Appendix A. The Slater–Kirkwood formula as an upper bound on C₆

Atomic units are used (ħ = mₑ = e = 4πε₀ = 1). Energies and frequencies are in hartree (E_h), lengths in bohr (a₀), polarizabilities in a₀³ and dispersion coefficients in E_h a₀⁶.

Two atoms or atomic ions A and B have fixed nuclei a distance R apart on the z axis. Each has a nonrelativistic, spin-independent Hamiltonian and a spatially nondegenerate S ground state |0⟩, separated by a gap from the excited states |n⟩. They interact through the instantaneous Coulomb potential, expanded in multipoles and treated to second order. Overlap and electron exchange between the partners are left out.

For a partner with N electrons, X, Y and Z denote the sums of the electron coordinates measured from its nucleus. With excitation frequencies ωₙ > 0, the oscillator strengths are

fₙ = 2ωₙ |⟨n|Z|0⟩|² ≥ 0.

Sums over n run over the excited states and include the integral over the continuum.

Problem 1. The sum over states

The dispersion energy is the part of the second-order energy in which both partners are excited. Show that its leading term is −C₆/R⁶, and express C₆ through oscillator strengths.

Solution. A multipole term containing the net charge of one partner does not act on that partner's electrons and cannot excite it. The leading term that excites both is therefore the dipole–dipole coupling

V = (X_A X_B + Y_A Y_B − 2Z_A Z_B)/R³.

Let m label the states of A and n those of B. Then

E_disp = −Σₘₙ |⟨mn|V|00⟩|²/(ωₘ + ωₙ).

Summed over the states of one level, mixed products such as ⟨0|X|n⟩⟨n|Y|0⟩ vanish by spherical symmetry, and the three diagonal products are equal. The squared coefficients in V thus add up to 1 + 1 + 4 = 6. Inserting |⟨n|Z|0⟩|² = fₙ/(2ωₙ) for each partner gives E_disp = −C₆/R⁶ with

C₆ = (3/2) Σₘₙ fₘfₙ/[ωₘωₙ(ωₘ + ωₙ)].   (A1)

Problem 2. Separating the partners

The polarizability at imaginary frequency iξ, with ξ ≥ 0, is

α(iξ) = Σₙ fₙ/(ωₙ² + ξ²).   (A2)

Its static value is written α = α(0). Express C₆ through the polarizabilities of A and B.

Solution. For positive a ≠ b, partial fractions give

∫₀^∞ dξ/[(a² + ξ²)(b² + ξ²)] = [π/(2a) − π/(2b)]/(b² − a²) = π/[2ab(a + b)],   (A3)

and the last form holds at a = b by continuity. Put a = ωₘ and b = ωₙ. All terms of (A1) are non-negative, so summation and integration may be interchanged. The result is the Casimir–Polder integral

C₆ = (3/π) ∫₀^∞ α_A(iξ) α_B(iξ) dξ.   (A4)

Both factors are positive. Bounds on them that hold at every ξ therefore carry over to C₆.

Problem 3. The high-frequency limit

For a Hamiltonian H whose potential energy depends on positions alone, find the behaviour of α(iξ) at large ξ.

Solution. The potential commutes with Z, and the kinetic energy gives [H, Z] = −Σⱼ ∂/∂zⱼ, summed over the electrons. Hence [Z, [H, Z]] = N. On inserting a complete set of states, the ground-state expectation value of this double commutator becomes 2Σₙ ωₙ|⟨n|Z|0⟩|². This is the Thomas–Reiche–Kuhn sum rule,

Σₙ fₙ = N.   (A5)

Each term of ξ²α(iξ) rises monotonically to fₙ as ξ → ∞, so ξ²α(iξ) → N.

Problem 4. The one-pole fit

Replace α(iξ) by a function with a single excitation frequency Ω that reproduces the static value and the high-frequency limit. Find the resulting coefficient.

Solution. The function α/(1 + ξ²/Ω²) has the correct static value. For two such functions, (A3) and (A4) give the London form

C = (3/2) α_A α_B/(1/Ω_A + 1/Ω_B).   (A6)

At large ξ the function behaves as αΩ²/ξ², so the limit N/ξ² requires Ω = √(N/α). The fitted function is

α_SK(iξ) = α/(1 + αξ²/N),   (A7)

and (A6) becomes the Slater–Kirkwood formula

C_SK = (3/2) α_A α_B/[√(α_A/N_A) + √(α_B/N_B)].   (A8)

For identical partners it reduces to C_SK = (3/4) √(Nα³).

Problem 5. The upper bound

Prove that C₆ ≤ C_SK when N_A and N_B are the full electron numbers, and find the condition for equality.

Solution. Put sₙ = 1/ωₙ². By (A5) the numbers fₙ/N are non-negative weights with unit sum, and the weighted mean of sₙ is σ = α/N. Equations (A2) and (A7) read

α(iξ) = Σₙ fₙ h(sₙ),   α_SK(iξ) = N h(σ),   where h(s) = s/(1 + ξ²s).

The function h is concave and lies below its tangent at σ, as the following identity shows:

h(s) = h(σ) + (s − σ)/(1 + ξ²σ)² − ξ²(s − σ)²/[(1 + ξ²σ)²(1 + ξ²s)].

Set s = sₙ, multiply by fₙ and sum. The linear term drops out because Σₙ fₙ(sₙ − σ) = 0, leaving

α_SK(iξ) − α(iξ) = [ξ²/(1 + ξ²σ)²] Σₙ fₙ(sₙ − σ)²/(1 + ξ²sₙ) ≥ 0.   (A9)

Using this for both partners in (A4) proves

C₆ ≤ C_SK.   (A10)

For ξ > 0 the sum in (A9) vanishes when all the oscillator strength lies at one frequency, and it is positive otherwise. Equality in (A10) thus means that each partner has a single dipole excitation frequency.

Since α_SK = 1/(1/α + ξ²/N) increases with α and with N, an overestimate of either preserves the bound. A smaller effective electron number carries no such guarantee: for two single-frequency partners it gives a coefficient below C₆.

Problem 6. The hydrogen atom

Find a lower bound on α(iξ) from the lowest excitation frequency ω_min, and bracket C₆ for two hydrogen atoms.

Solution. Each term of (A2) equals (fₙ/ωₙ²)/(1 + ξ²/ωₙ²), and ωₙ ≥ ω_min. Together with (A9) this gives

α/(1 + ξ²/ω_min²) ≤ α(iξ) ≤ α/(1 + ξ²/Ω²).   (A11)

For hydrogen, ψ₀ = e^(−r)/√π and E₀ = −1/2. Substitution shows that φ = (1 + r/2)zψ₀ solves (H − E₀)φ = zψ₀. The sum α = 2Σₙ |⟨n|z|0⟩|²/ωₙ then equals 2⟨ψ₀|z|φ⟩. With ⟨r²⟩ = 3 and ⟨r³⟩ = 15/2,

α_H = (2/3)(⟨r²⟩ + ⟨r³⟩/2) = 9/2.

The two frequencies in (A11) are ω_min = 1/2 − 1/8 = 3/8 and Ω = √2/3. Equation (A6) yields

5.70 ≤ C₆(H–H) ≤ 7.16,

where the upper limit is the Slater–Kirkwood value for N = 1.

Problem 7. A two-electron model of H⁻

Describe H⁻ by two distinguishable, independent electrons. The inner one is the electron of a hydrogen atom. The outer one is bound by a zero-range potential with an assumed binding energy ε = κ²/2 = 0.02 E_h (0.544 eV). It moves freely for r > 0, its s waves obey d(rψ)/dr = −κrψ at r = 0, and its other partial waves are free. Find the polarizability of the model and verify that its oscillator strengths add up to 2.

Solution. The operator Z = z₁ + z₂ excites one electron at a time, so the oscillator strengths and polarizabilities of the two electrons add.

The outer bound state is ψ = √(κ/(2π)) e^(−κr)/r. Its normalized Fourier transform is √κ/[π(κ² + k²)]. Because zψ is a p wave, it can be expanded in plane waves of wave vector k, with excitation frequency ω = (κ² + k²)/2. In this representation z acts as i∂/∂k_z. Integrating over the directions of k and putting k = κt gives

df = [16/(3π)] t⁴ dt/(1 + t²)³,   ω = ε(1 + t²).

Over 0 ≤ t < ∞, the integral of t⁴/(1 + t²)³ is 3π/16. The outer electron thus has total strength 1. The inner one has strength 1 by (A5), so the proof of (A10) applies with N = 2.

With u = ξ/ε, equation (A2) gives the outer polarizability as α_out(iξ) = g(u)/ε², where

g(u) = [16/(3π)] ∫₀^∞ t⁴ dt/{(1 + t²)³[(1 + t²)² + u²]}.

Partial fractions in t², with poles at t² = −1 and t² = −1 ± iu, lead to

g(u) = 1/u² + 8[Re (1 + iu)^(3/2) − 1]/(3u⁴),

with the principal branch of the power. Introduce c = Re (1 + iu)^(1/2) = √[(1 + √(1 + u²))/2]. Then u² = 4c²(c² − 1) and Re (1 + iu)^(3/2) = 3c − 2c³. A common factor (c − 1)² cancels, leaving

g(u) = (3c² + 2c − 2)/[12c⁴(c + 1)²].   (A12)

At u = 0 we have c = 1 and g = 1/16. The static polarizabilities are therefore

α_out = 1/(16ε²) = 156.25,   α = α_out + α_H = 160.75.

These values and all the following ones belong to the model with the assumed ε.

Problem 8. H⁻ with H⁻

Apply the Slater–Kirkwood formula with N = 2 to two model anions. Compare it with the model's own C₆ and account for the difference.

Solution. The net charges give the repulsion 1/R and an induction energy that begins with −α/R⁴, each ion contributing −α/(2R⁴) in the field 1/R² of the other. By the definition in Problem 1, neither contributes to the dispersion coefficient.

The fitted frequency is Ω = √(2/α) = 0.112 E_h, and (A8) gives

C_SK = (3/4) √(2α³) = 2162 E_h a₀⁶,

or 1292 eV Å⁶.

To find the model's C₆, keep the full outer function (A12) and represent the inner electron by one pole at frequency W. Equation (A4) becomes

C(W) = (3ε/π) ∫₀^∞ [g(u)/ε² + α_H/(1 + ε²u²/W²)]² du.

By (A11), C₆ lies between C(3/8) and C(√2/3). Quadrature gives

912.9 ≤ C₆ ≤ 917.4.

The Slater–Kirkwood value exceeds C₆ by a factor between 2.36 and 2.37.

The excess over C(√2/3) arises in two steps, each an application of (A9). First, replace the outer continuum by one pole of strength 1 at the frequency 1/√α_out = 4ε. Adding (A8) over the four pairs of electrons, one from each ion, gives

C_sep = (3/4)(√(α_out³) + √(α_H³)) + 3α_out α_H/(√α_out + √α_H) = 1616.

Second, merge the two poles of each ion, at 0.080 E_h and 0.471 E_h, into one. They form a spectrum of total strength 2 and static polarizability α, so this step raises C_sep to C_SK. The increase is strict because the two frequencies differ: the inner electron carries half of the oscillator strength but supplies 2.8 % of α.

Each step raises the polarizability at intermediate frequencies but leaves the static value α and the high-frequency limit 2/ξ² unchanged, as the figure shows for the model anion with ε = 0.02 E_h. The lowest curve is α(iξ) with the full outer function (A12) and the inner pole at W = √2/3, the middle one has one pole per electron, and the highest is the Slater–Kirkwood fit with its single pole at Ω = 0.112 E_h. Inserted in (A4), they give C(√2/3), C_sep and C_SK, respectively.

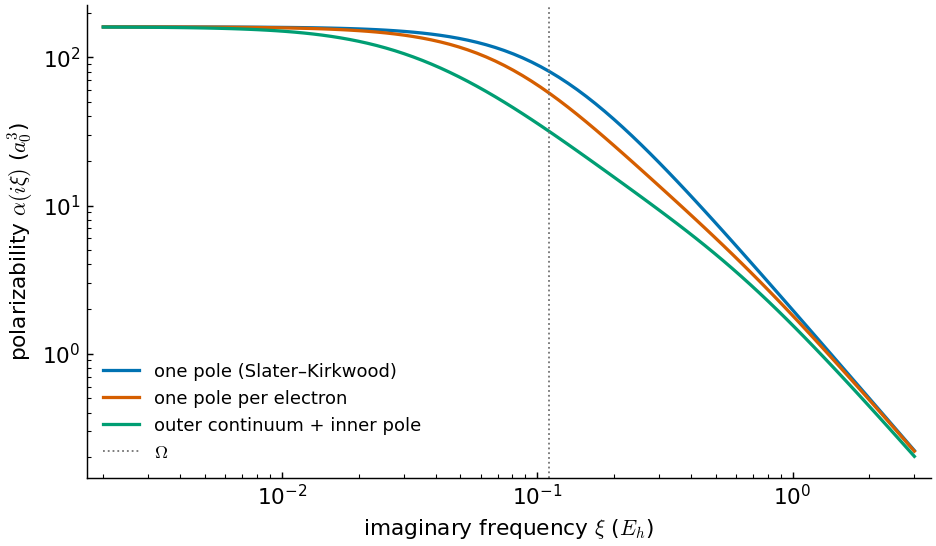

For the model H⁻–H⁻ pair the successive upper bounds, in E_h a₀⁶, are thus

C₆ ≤ 917.4 < C_sep = 1616 < C_SK = 2162.